Dear colleague,

In the model below, the diamond growth rate you can reach at a prescribed defect fraction rises as the square of the atomic hydrogen density, provided that a methyl adsorbate is incorporated at a rate proportional to that density, that defects come from the reaction of two adjacent adsorbates at a rate per pair independent of that density, that this reaction is slow compared with the removal of an adsorbate, that the adsorbates are dilute, and that the substrate temperature is fixed. The hydrogen density in this statement is the one at the growing surface, and the methyl supply has to be raised along with it. I derive the law below for a pair reaction of arbitrary speed, take the slow limit, and then connect the surface density to the pressure, so that we can compare microwave growth at $30$ and $200$ Torr.

\paragraph{Premises.}
I take the surface to be a lattice of equivalent sites, $n_s$ per unit area, each with $z$ nearest neighbours. A site is in one of three states: saturated with hydrogen (S), an open radical site (R), or occupied by a methyl adsorbate (A). Growth is steady and statistically uniform, and it reproduces the lattice. Each deposited carbon atom adds a volume $\Omega$ to the film, so one carbon atom per site adds a thickness $\ell=n_s\Omega$.

The symbols $[\mathrm{H}]$ and $[\mathrm{CH_3}]$ denote number densities in the gas at the surface, and I suppose that you can set them independently. The substrate temperature is fixed, so all rate constants are fixed too. The model consists of six reactions, each a random event with the probability per unit time written beside it:
\begin{equation}\label{eq:scheme}
\begin{aligned}
\mathrm{S}+\mathrm{H}&\to\mathrm{R}+\mathrm{H_2}, &\quad u&=k_1[\mathrm{H}],\\
\mathrm{R}+\mathrm{H}&\to\mathrm{S}, & v&=k_2[\mathrm{H}],\\
\mathrm{R}+\mathrm{CH_3}&\to\mathrm{A}, & a&=k_3[\mathrm{CH_3}],\\
\mathrm{A}&\to\mathrm{R}+\mathrm{CH_3}, & &k_4,\\
\mathrm{A}+\mathrm{H}&\to\mathrm{S}+\text{lattice carbon}, & w&=k_5[\mathrm{H}],\\
\mathrm{A}+\mathrm{A}&\to 2\,\mathrm{S}+\text{defect}, & &\kappa .
\end{aligned}
\end{equation}
The first five rates are per site and do not depend on the state of the neighbours. The fifth reaction stands for a sequence whose rate is set by the attack of one hydrogen atom on the adsorbate; the later steps, which bond the carbon into the lattice and dispose of the surplus hydrogen, are taken as instantaneous. The sixth rate is per pair of adjacent adsorbates and is independent of $[\mathrm{H}]$. Such an event buries both carbon atoms, counts as one defect, and leaves two saturated sites. Defects are neither annealed nor etched afterwards.

I measure film quality by the defect fraction $X$, the number of defects per deposited carbon atom. An adsorbate with no adsorbed neighbour disappears by desorption or by incorporation, at the total rate
\begin{equation}\label{eq:lambda}
\lambda=k_4+w=k_4+k_5[\mathrm{H}].
\end{equation}
My last premise is that the adsorbates are dilute. With $\theta$ the probability that a site holds an adsorbate, I require
\begin{equation}\label{eq:dilute}
z\theta\ll1,\qquad \frac{a}{u+v}\ll1,\qquad X\ll1,
\end{equation}
and I keep each quantity to its lowest nonvanishing order in $a$, that is, in the methyl density. No restriction on $\kappa$ is made yet.

\paragraph{Site balances.}
Let $\theta_S$ and $\theta_R$ be the probabilities of the other two states, so that $\theta_S+\theta_R+\theta=1$. Call a pair of adjacent sites a bond, and let $p$ be the probability that both ends of a given bond hold adsorbates. Each site has $z$ bonds and each bond is shared by two sites, so there are $z/2$ bonds per site. Defects therefore form at the rate $z\kappa p/2$ per site, and since each consumes two adsorbates, they remove adsorbates at the rate $z\kappa p$. The number of carbon atoms deposited per site and unit time, the growth rate and the defect fraction are then
\begin{equation}\label{eq:defs}
r=w\theta+z\kappa p,\qquad G=\ell r,\qquad X=\frac{z\kappa p}{2r}.
\end{equation}
Eliminating $p$ between the first and third of these gives $w\theta=(1-2X)\,r$. For $X\ll1$ we may thus write $G=\ell w\theta$.

In the steady state, gains and losses of each kind of site cancel. Adsorbates arrive on radical sites and leave by the last three reactions. Saturated sites are lost by abstraction and are regained by hydrogen addition and by the deposition of carbon, one site for each carbon atom. Hence
\begin{equation}\label{eq:balance}
a\theta_R=\lambda\theta+z\kappa p,\qquad u\theta_S=v\theta_R+r .
\end{equation}
Inserting $\theta_S=1-\theta-\theta_R$ into the second balance and solving for $\theta_R$, I find
\begin{equation}\label{eq:open}
\theta_R=f(1-\theta)-\frac{r}{u+v},\qquad f=\frac{u}{u+v}=\frac{k_1}{k_1+k_2}.
\end{equation}
The first balance says that $r=a\theta_R-k_4\theta$, which cannot exceed $a\theta_R$. The two corrections to $\theta_R=f$ in \eqref{eq:open} are therefore of relative size $\theta$ and at most $a/(u+v)$, both small by \eqref{eq:dilute}. The fraction $f$ of open sites does not depend on $[\mathrm{H}]$, because hydrogen atoms both open and close them.

To order the remaining terms, consider the probability that $n$ specified sites all hold adsorbates. This configuration is entered when a methyl radical lands on one of the $n$ sites while the other $n-1$ are occupied, at a rate of at most $a$ for each site, and it is left at a rate of at least $n\lambda$. In the steady state its probability is thus at most $a/\lambda$ times the largest of the corresponding probabilities for $n-1$ sites, and by induction at most $(a/\lambda)^n$. So $\theta$ is of first order in $a$, $p$ is of second order, and configurations with three adsorbates are of third order.

To first order the term $z\kappa p$ drops out of \eqref{eq:balance}, and we obtain the coverage and the growth law:
\begin{equation}\label{eq:growth}
\theta=\frac{af}{\lambda},\qquad
G=\ell f k_3[\mathrm{CH_3}]\,\frac{k_5[\mathrm{H}]}{k_4+k_5[\mathrm{H}]}.
\end{equation}
The last factor is the probability that an adsorbate is incorporated before it desorbs. At fixed methyl density, $G$ stays below $\ell f k_3[\mathrm{CH_3}]$ however much hydrogen you supply.

\paragraph{Adjacent adsorbates.}
The defect reaction removes the very pairs on which it depends, so $p$ has to be calculated from its own balance. Write $P_{IJ}$ for the probability that the first site of a bond is in state $I$ and the second in state $J$. A pair of adsorbates is created when methyl lands on a radical site next to an adsorbate, which can happen at either end of the bond. The pair is destroyed when either member desorbs or is incorporated, at the combined rate $2\lambda$, or when the two react, at the rate $\kappa$. The reaction of one member with a third adsorbate is of third order in $a$. To second order, therefore,
\begin{equation}\label{eq:pair}
2aP_{RA}=(2\lambda+\kappa)\,p .
\end{equation}

This requires $P_{RA}$ to first order. The configuration RA is entered from RR by adsorption on the second site and from SA by abstraction on the first. It is left by hydrogen addition to the first site or by removal of the adsorbate from the second. The configuration SA is treated in the same way. Every other route involves a second adsorbate and is of higher order, so
\begin{equation}\label{eq:mixed}
\begin{aligned}
(v+\lambda)P_{RA}-uP_{SA}&=aP_{RR},\\
(u+\lambda)P_{SA}-vP_{RA}&=aP_{SR}.
\end{aligned}
\end{equation}
The right-hand sides already contain a factor $a$, so $P_{RR}$ and $P_{SR}$ are needed at zeroth order. Without methyl the sites switch between S and R independently of one another, which gives $P_{RR}=f^2$ and $P_{SR}=f(1-f)$. The determinant of the system is $\lambda(u+v+\lambda)$, which is positive, so the solution is unique. It is
\begin{equation}\label{eq:mixedsol}
P_{RA}=f\theta,\qquad P_{SA}=(1-f)\,\theta .
\end{equation}
You can verify this by substitution: the terms in $u$ and $v$ cancel because $vf=u(1-f)$, and what remains of each equation is $\lambda\theta=af$, the first of \eqref{eq:growth}.

Putting \eqref{eq:mixedsol} into \eqref{eq:pair} and using $af=\lambda\theta$ once more, I get
\begin{equation}\label{eq:g}
p=g\,\theta^2,\qquad g=\frac{2\lambda}{2\lambda+\kappa}.
\end{equation}
Randomly placed adsorbates would give $p=\theta^2$, so $g$ measures the depletion of pairs by their own reaction. Its complement, $1-g=\kappa/(2\lambda+\kappa)$, is the probability that a pair, once formed, reacts before either member is removed. We can now also evaluate the term that I dropped from the first balance in \eqref{eq:balance}. Relative to the term kept it is $z\kappa p/(\lambda\theta)=2z\theta(1-g)$, which is below $2z\theta$ and hence small by \eqref{eq:dilute}.

\paragraph{The defect fraction.}
With $r=w\theta$ and $p=g\theta^2$, the definition of $X$ in \eqref{eq:defs} becomes
\begin{equation}\label{eq:Xtheta}
X=\frac{z\kappa g\,\theta}{2w}.
\end{equation}
The coverage needed to sustain a growth rate $G$ is $\theta=G/(\ell w)$. Substituting this and $w=k_5[\mathrm{H}]$ gives
\begin{equation}\label{eq:X}
X=C\,g\,\frac{G}{[\mathrm{H}]^2},\qquad C=\frac{z\kappa}{2\ell k_5^2}.
\end{equation}
The two powers of $[\mathrm{H}]$ have separate origins. At a given growth rate, faster incorporation lowers the coverage as $1/[\mathrm{H}]$, so each adsorbate has fewer partners. At a given coverage, faster incorporation also deposits more good carbon for each defect formed, which supplies the second power. The constants $k_1$, $k_2$ and $k_3$ have dropped out, since they affect $X$ through the coverage, which we have expressed by $G$.

The factor $g$ still depends on $[\mathrm{H}]$ through $\lambda$. I now add the premise that the pair reaction is slow, $\kappa\ll2\lambda$, meaning that most pairs are broken up before they react. Then $g\to1$, and
\begin{equation}\label{eq:Xslow}
X=C\,\frac{G}{[\mathrm{H}]^2},
\end{equation}
with $C$ a constant at fixed substrate temperature. By \eqref{eq:g}, this form exceeds \eqref{eq:X} by the factor $1/g=1+\kappa/(2\lambda)$.

\paragraph{Growth at fixed quality.}
Suppose you accept a defect fraction up to $X_0$. At fixed $[\mathrm{H}]$, equations \eqref{eq:growth} and \eqref{eq:X} make both $G$ and $X$ proportional to the methyl density, so any gain in rate obtained by adding methyl costs the same factor in defects. The largest admissible rate is reached at $X=X_0$:
\begin{equation}\label{eq:Gmax}
G_{\max}=\frac{X_0}{C}\,[\mathrm{H}]^2\left(1+\frac{\kappa}{2\lambda}\right)
\;\longrightarrow\;\frac{X_0}{C}\,[\mathrm{H}]^2\quad(\kappa\ll2\lambda).
\end{equation}
This is the square law. For two runs at the same substrate temperature and the same $X_0$, the constant $C$ cancels:
\begin{equation}\label{eq:ratio}
\frac{G_{\max,2}}{G_{\max,1}}=\left(\frac{[\mathrm{H}]_2}{[\mathrm{H}]_1}\right)^2\frac{g_1}{g_2}.
\end{equation}

To see what the premise of a slow pair reaction does, take the logarithmic derivative of the full expression in \eqref{eq:Gmax}. Since $d\lambda/d\ln[\mathrm{H}]=w$ and the bracket equals $(2\lambda+\kappa)/(2\lambda)$, the local exponent is
\begin{equation}\label{eq:m}
m=\frac{d\ln G_{\max}}{d\ln[\mathrm{H}]}
=2+\frac{2w}{2\lambda+\kappa}-\frac{w}{\lambda}
=2-\frac{w}{\lambda}\,(1-g).
\end{equation}
Both $w/\lambda$ and $1-g$ lie between 0 and 1, so $m$ lies between 1 and 2. It approaches 2 for a slow pair reaction. It also approaches 2 when desorption dominates, $w\ll\lambda$, because $g$ then ceases to depend on $[\mathrm{H}]$. In the opposite case, $\kappa\gg2\lambda$ together with $k_4\ll w$, nearly every pair that forms becomes a defect, and \eqref{eq:Gmax} reduces to $G_{\max}=X_0\ell k_5[\mathrm{H}]/z$, which is linear in the hydrogen density.

The methyl density that realises $G_{\max}$ follows from \eqref{eq:Xtheta} with $\theta=af/\lambda$. At any methyl density,
\begin{equation}\label{eq:XM}
X=\frac{z\kappa f k_3[\mathrm{CH_3}]}{w\,(2\lambda+\kappa)},
\end{equation}
and setting $X=X_0$ gives
\begin{equation}\label{eq:M}
[\mathrm{CH_3}]_{\max}=\frac{X_0\,w\,(2\lambda+\kappa)}{z\kappa f k_3}.
\end{equation}
When $w$ is large compared with both $k_4$ and $\kappa$, this grows as $[\mathrm{H}]^2$. In that regime additional hydrogen raises the methyl density that the surface tolerates, and the additional methyl provides the higher rate.

Along the line $X=X_0$, the first two small quantities of \eqref{eq:dilute} follow from \eqref{eq:Xtheta} and \eqref{eq:M}:
\begin{equation}\label{eq:window}
z\theta=\frac{2X_0w}{\kappa g},\qquad
\frac{a}{u+v}=\frac{X_0k_5\,(2\lambda+\kappa)}{z\kappa k_1}.
\end{equation}
Both increase with $[\mathrm{H}]$. The square law is thus established for hydrogen densities high enough that $\kappa\ll2\lambda$ and low enough that the two quantities in \eqref{eq:window} remain small.

\paragraph{From the plasma to the surface.}
To compare pressures we need $[\mathrm{H}]$ in terms of the conditions in the discharge. I represent the microwave plasma by a reservoir that maintains a mole fraction $x$ of atomic hydrogen at a distance $L$ from the substrate. The layer in between is a stagnant ideal gas at pressure $P$ and at the uniform temperature $T$ of the substrate. Hydrogen atoms are dilute in it, are neither created nor destroyed in it, and cross it by Fick diffusion with a coefficient $D$ inversely proportional to $P$. Their steady density profile is then linear, running from $xP/(k_BT)$ at the reservoir to $[\mathrm{H}]$ at the surface, where $k_B$ is Boltzmann's constant.

At zeroth order in the methyl density, the surface consumes hydrogen atoms through the first two reactions of \eqref{eq:scheme}. The flux consumed is $n_s[u(1-f)+vf]$, and its two terms are equal. I write it as $s[\mathrm{H}]$, where $s=2n_sfk_2$ has the dimension of a velocity. Equating it to the diffusive supply gives
\begin{equation}\label{eq:flux}
\frac{D}{L}\left(\frac{xP}{k_BT}-[\mathrm{H}]\right)=s\,[\mathrm{H}].
\end{equation}
The product $DP$ does not depend on pressure, and the solution can be written
\begin{equation}\label{eq:H}
[\mathrm{H}]=\frac{x}{k_BT}\,\frac{P\,P_*}{P+P_*},\qquad P_*=\frac{DP}{sL}.
\end{equation}
For $P\ll P_*$ the surface density is proportional to the pressure. For $P\gg P_*$ it tends to $xP_*/(k_BT)$, because the higher density at the reservoir is offset by slower diffusion. Two runs with the same $T$ and $L$ have
\begin{equation}\label{eq:Hratio}
\frac{[\mathrm{H}]_2}{[\mathrm{H}]_1}=\frac{x_2}{x_1}\,\frac{1+P_*/P_1}{1+P_*/P_2}.
\end{equation}
However high you take $P_2$, the second factor stays below $1+P_*/P_1$. If the first run is already well above $P_*$, a large gain in $[\mathrm{H}]$ must come from the mole fraction.

\paragraph{Growth at $30$ and at $200$ Torr.}
Let run 1 be at $30$ Torr and run 2 at $200$ Torr, and prescribe $X_0=10^{-4}$ for both. All the other parameters are assumed values of a model system, so the results belong to that model. For the surface I assume $T=1200$ K, $n_s=2 \times 10^{15}\ \mathrm{cm^{-2}}$, $z=4$ and $\Omega=0.005\ \mathrm{nm^3}$, which make $\ell=0.10$ nm. The assumed bimolecular rate constants, in $\mathrm{cm^3\,s^{-1}}$, are $k_1=5 \times 10^{-12}$, $k_2=5 \times 10^{-11}$, $k_3=10^{-11}$ and $k_5=10^{-11}$. The assumed first-order rates are $k_4=1000\ \mathrm{s^{-1}}$ and $\kappa=100\ \mathrm{s^{-1}}$. For the gas I assume $L=2$ mm in both runs, $D=500\ \mathrm{cm^2\,s^{-1}}$ at the lower pressure, and reservoir mole fractions $x_1=1\,\%$ and $x_2=4\,\%$.

These values give $f=0.0909$, $s=182\ \mathrm{m\,s^{-1}}$ and $P_*=4.12$ Torr, which lies below both operating pressures. Equation \eqref{eq:H} then fixes the hydrogen density, and the other entries of the table follow from \eqref{eq:Gmax}, \eqref{eq:m}, \eqref{eq:M} and \eqref{eq:window}.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & $30$ Torr & $200$ Torr\\
\hline
Surface density $[\mathrm{H}]$ ($\mathrm{cm^{-3}}$) & $2.92 \times 10^{14}$ & $1.30 \times 10^{15}$\\
Incorporation rate $w$ ($\mathrm{s^{-1}}$) & $2920$ & $1.30 \times 10^{4}$\\
Slowness $\kappa/(2\lambda)$ & $0.013$ & $0.0036$\\
Exponent $m$ & $1.991$ & $1.997$\\
Rate $G_{\max}$ ($\mathrm{nm\,s^{-1}}$) & $0.431$ & $8.49$\\
Methyl density $[\mathrm{CH_3}]_{\max}$ ($\mathrm{cm^{-3}}$) & $6.37 \times 10^{12}$ & $1.01 \times 10^{14}$\\
Diluteness $z\theta$ & $0.0059$ & $0.026$\\
Diluteness $a/(u+v)$ & $0.0040$ & $0.014$\\
\hline
\end{tabular}
\end{center}

The slowness and both measures of diluteness are small in each run, the largest of them being $0.026$, so the premises of the square law are met. The surface hydrogen density rises by a factor of $4.46$, whose square is $19.9$. The full relation \eqref{eq:ratio} gives a gain in growth rate of $19.7$, which the square law overstates by $0.92\,\%$. To collect this gain you must raise the methyl density at the surface by a factor of $15.8$. If you keep it at its low-pressure value instead, \eqref{eq:growth} and \eqref{eq:XM} give a rate of $0.538\ \mathrm{nm\,s^{-1}}$ and a defect fraction of $6.33 \times 10^{-6}$ at $200$ Torr, so that the additional hydrogen goes mainly into quality.

Of the rise in $[\mathrm{H}]$, equation \eqref{eq:Hratio} assigns a factor of $4.0$ to the mole fraction and a factor of $1.11$ to the pressure itself. With the mole fraction held at $1\,\%$, going from $30$ to $200$ Torr would multiply the attainable rate by $1.24$; with the assumed rise to $4\,\%$ it multiplies it by $19.7$, from $0.431$ to $8.49\ \mathrm{nm\,s^{-1}}$ at the same defect fraction.

The plot below shows $G_{\max}$ against pressure for the reservoir mole fractions $x_1=1\,\%$ and $x_2=4\,\%$, with $X_0=10^{-4}$ and with $T$, $L$, $DP$ and the surface parameters held at the values above. Both curves rise steeply below $P_*=4.12$ Torr and level off above it as the surface hydrogen density saturates. Both runs lie on the flat part, so nearly all of the gain comes from the step from the lower curve to the upper one, a factor close to $(x_2/x_1)^2=16$.

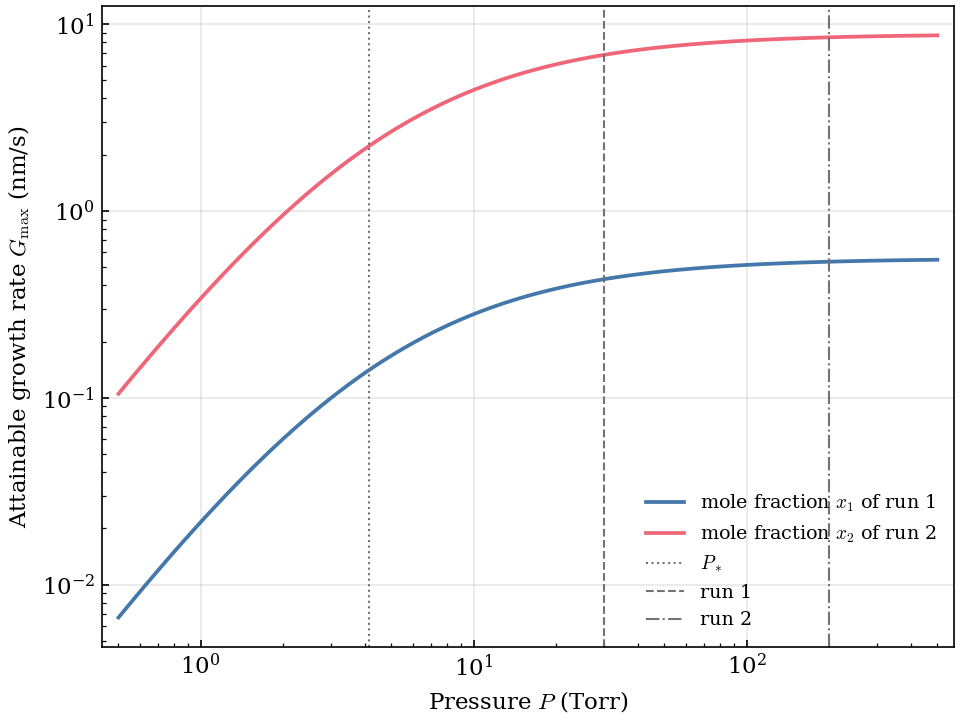

With best wishes,

Your colleague